Student: A saturated bipolar transistor has two forward-biased junctions. I would expect its collector-emitter voltage to depend on the saturation current and on how hard I drive the base. Yet I'm told that the ratio of collector to base current is enough, once the gains and the temperature are fixed. Why?

Lecturer: Let's derive it, premises first. Take an npn transistor in steady state at one uniform temperature T. Call the collector current IC and the base current IB, both positive into the device. The emitter current IE is positive out of it, so IE = IC + IB. The junction voltages are vBE = VB − VE and vBC = VB − VC, taken at the intrinsic nodes, inside any series resistance. Put VT = kB T/q and abbreviate

X = exp(vBE/VT) − 1,  Y = exp(vBC/VT) − 1.

The Ebers-Moll premise is that each junction contributes a current proportional to its own X or Y, and that a fixed fraction of it reaches the far junction:

IE = IES X − αR ICS Y  (1)
IC = αF IES X − ICS Y  (2)

Here αF and αR are constants between 0 and 1. The last premise is reciprocity, αF IES = αR ICS. Call this common value IS.

Student: Those are alphas. My formula has betas.

Lecturer: Define βF = αF/(1 − αF) and βR = αR/(1 − αR). Then 1/αF = 1 + 1/βF and 1/αR = 1 + 1/βR. Reciprocity gives IES = IS/αF and ICS = IS/αR. Equation (2) becomes

IC = IS [X − (1 + 1/βR) Y].  (3)

Equation (1) becomes

IE = IS [(1 + 1/βF) X − Y].  (4)

Subtract (3) from (4) to get the base current:

IB = IS [X/βF + Y/βR].  (5)

Student: What do the betas mean in terms of currents?

Lecturer: Set vBC = 0, so Y = 0. Then (3) and (5) give IC/IB = βF, the forward gain. Set vBE = 0 instead, so X = 0. The current into the emitter is −IE = IS Y, the base current is IS Y/βR, and their ratio is βR, the reverse gain.

Student: Now the circuit forces IC = k IB. But in a transistor IC equals βF IB. How can I choose k?

Lecturer: You just saw the condition for IC = βF IB: it was Y = 0. With Y positive, (3) loses collector current and (5) gains base current, so the ratio falls below βF. The external circuit sets the two currents, and the junction voltages adjust until (3) and (5) are both satisfied.

Student: Then solve for them.

Lecturer: Write u = IB/IS, with IB positive. The two conditions are

X − (1 + 1/βR) Y = k u,  (6)
X/βF + Y/βR = u.  (7)

Multiply (7) by k and subtract it from (6). The right side vanishes, leaving

X (1 − k/βF) − Y [1 + 1/βR + k/βR] = 0.

For k < βF and Y ≠ 0 we may divide:

X/Y = [1 + (1 + k)/βR] / (1 − k/βF) ≡ ρ(k).  (8)

That answers your first question. Both currents scale with IS, and forcing their ratio eliminates IS and IB together.

Student: You divided by Y without knowing that it's positive. And "well forward biased" needs X and Y to be large, which a ratio can't tell me.

Lecturer: Fair. We need X and Y separately. Multiply (7) by 1 + βR and add it to (6). The Y terms cancel:

(1 + βR + k) u = X [1 + (1 + βR)/βF],

and hence

X = u βF (1 + βR + k)/(1 + βF + βR).  (9)

Next multiply (7) by βF and subtract (6). Now the X terms cancel:

(βF − k) u = Y [βF/βR + 1 + 1/βR],

and hence

Y = u βR (βF − k)/(1 + βF + βR).  (10)

With u positive, both junctions are forward biased precisely when −(1 + βR) < k < βF. The size of X and Y is set by u, so at a fixed k inside this interval we can make both as large as we like by raising IB/IS within the model.

Student: So where does the voltage come in?

Lecturer: From the definitions, vBE − vBC = VC − VE = VCE. Also exp(vBE/VT) = 1 + X and exp(vBC/VT) = 1 + Y. Therefore

VCE = VT ln[(1 + X)/(1 + Y)].  (11)

So far there is no approximation beyond the model. Now use the premise that both junctions are well forward biased, X ≫ 1 and Y ≫ 1. Dropping the two ones leaves X/Y, and (8) gives

VCE,sat = VT ln{ [1 + (1 + k)/βR] / (1 − k/βF) }.  (12)

Student: I distrust dropping ones inside a logarithm. If X/Y is close to 1, the logarithm is tiny, and your small error could swamp it.

Lecturer: That needs a bound on the relative error. Take the larger of X and Y to be r s and the smaller to be s, with r > 1. The size of the voltage in units of VT is then

ln[(1 + r s)/(1 + s)] = ln r − δ,
δ = ln(1 + 1/s) − ln[1 + 1/(r s)].

Write δ as the integral of 1/(1 + t) from t = 1/(r s) to t = 1/s. The integrand is below 1 for positive t, so

0 < δ < (1 − 1/r)/s.

Likewise ln r is the integral of 1/t from 1 to r. There 1/t is at least 1/r, and larger before the endpoint, so ln r > (r − 1)/r = 1 − 1/r. Dividing the two bounds gives

δ/ln r < 1/s.  (13)

The relative error is below 1/s even when r is close to 1. The two dropped ones nearly compensate each other in exactly the case you worried about.

Student: What happens at k = βF? Formula (12) blows up there.

Lecturer: Look at (10): Y goes to zero, so the premise Y ≫ 1 has gone. Equation (11) remains finite and gives VCE = VT ln(1 + X) = vBE, as it must when vBC = 0. The divergence belongs to the dropped one.

Student: At the other end, I could overdrive the base. Hold IC fixed and positive, raise IB without limit, and the switch voltage should go to zero.

Lecturer: Then k tends to zero from above, and (12) tends to

VCE,sat → VT ln(1 + 1/βR).  (14)

This is positive. For k from 0 up to βF, increasing k raises the numerator in (12) and lowers the denominator, so (14) is the lowest value on that interval. It is the offset voltage of the normal connection.

Student: A voltage across a switch that carries no current? That sounds like free energy.

Lecturer: The base supplies it. The power entering the device is IC VCE + IB vBE. At IC = 0 this is IB vBE, which is positive. As for the mechanism, write (3) as

IC = IS (X − Y) − IS Y/βR.

The first term is the current linking collector and emitter. The second is the part of the base current that leaves through the collector. If VCE were zero, X would equal Y, and the collector current would be −IS Y/βR. To bring it to zero, the link current must cancel that part, so X must exceed Y.

Student: Now put this transistor in a chopper, in inverted mode. The physical collector is tied to the common node, and the physical emitter goes to the signal node. At zero collector current I just use (14), right?

Lecturer: Which collector? In inverted mode the physical emitter does the collector's job. "Zero collector current" then means zero current at this working collector, so the physical emitter current is zero. The physical collector still carries current. With IE = 0 we have IC = −IB, so all the base current leaves through the physical collector.

Student: So k is −1, not 0. Does (12) still apply with a negative k?

Lecturer: Our algebra required −(1 + βR) < k < βF, and −1 lies inside. Let's keep a general load first. Let k′ be the current into the physical emitter divided by IB. Since that current is −IE, we have −IE = k′ IB and IC = IE − IB = −(1 + k′) IB. Thus k = −(1 + k′). Put this into (8):

X/Y = (1 − k′/βR) / [1 + (1 + k′)/βF].

The voltage of the signal node relative to the common node is VEC = −VCE, so the ratio is inverted:

VEC,sat = VT ln{ [1 + (1 + k′)/βF] / (1 − k′/βR) }.  (15)

This has the form of (12) with βF and βR exchanged. The interval for k becomes −(1 + βF) < k′ < βR.

Student: And with no signal current, k′ = 0, so

VEC,offset = VT ln(1 + 1/βF).  (16)

Lecturer: Yes. You can check it directly from (4). Setting IE = 0 gives Y = (1 + 1/βF) X, and dropping the ones in (11) gives (16). The part of the base current that the link must now cancel is IS X/βF. If βF > βR, then 1/βF < 1/βR, and since the logarithm increases, the inverted offset is smaller than the normal one.

Student: Would a voltmeter across the outer terminals read (16)?

Lecturer: Include a series resistance rc at the physical collector. The current IB flows outward through it, so the outer collector terminal sits IB rc below the intrinsic node. The emitter carries no current, so a resistance there drops nothing. The terminal voltage is VEC,offset + IB rc. Equation (16) is the intrinsic part.

Student: Let me put in numbers. I'll take a model npn chopper transistor at 300 K with a base current of 0.1 mA. I assume βF = 200, βR = 4 and IS = 10⁻¹⁵ A.

Lecturer: Start with the thermal voltage.

Student: VT = kB T/q = 25.85 mV. The physical emitter is the working collector and its current is zero, so k′ = 0 and k = −1. From (16),

VEC,offset = VT ln(1 + 1/200) = 0.129 mV.

Lecturer: Now justify the premise of strong forward bias.

Student: With k = −1, equations (9) and (10) give X = 3.90 × 10¹¹ and Y = (1 + 1/βF) X. The junction voltages are vBE = 0.68999 V and vBC = 0.69012 V. The smaller of the two quantities is X, so by (13) the relative error from dropping the ones is below 1/X = 2.6 × 10⁻¹².

Lecturer: And if you had used (14) by mistake?

Student: I would have found VT ln(1 + 1/4) = 5.77 mV, which is the offset of the same model in the normal connection with its physical collector current at zero. That is 44.7 times the inverted offset.

The mistake amounts to reading (12) at k = 0 instead of k = −1, so I plot VCE,sat from (12) against k, with βF = 200, βR = 4 and T = 300 K held fixed. Both offsets lie on the same curve: at k = −1 it is almost at zero, while at k = 0 it has already risen clearly above it. The inverted offset appears here with its sign reversed, because VEC = −VCE.

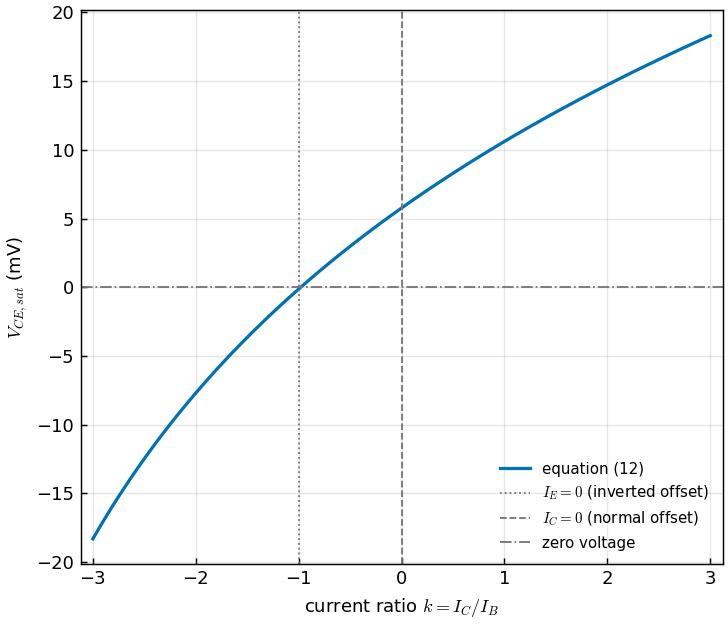

Lecturer: How much collector resistance would double the terminal reading?

Student: I set IB rc equal to the intrinsic offset, which gives rc = 1.29 Ω. So for this model the inverted chopper's intrinsic offset is 0.129 mV, with the signal node positive relative to the common node.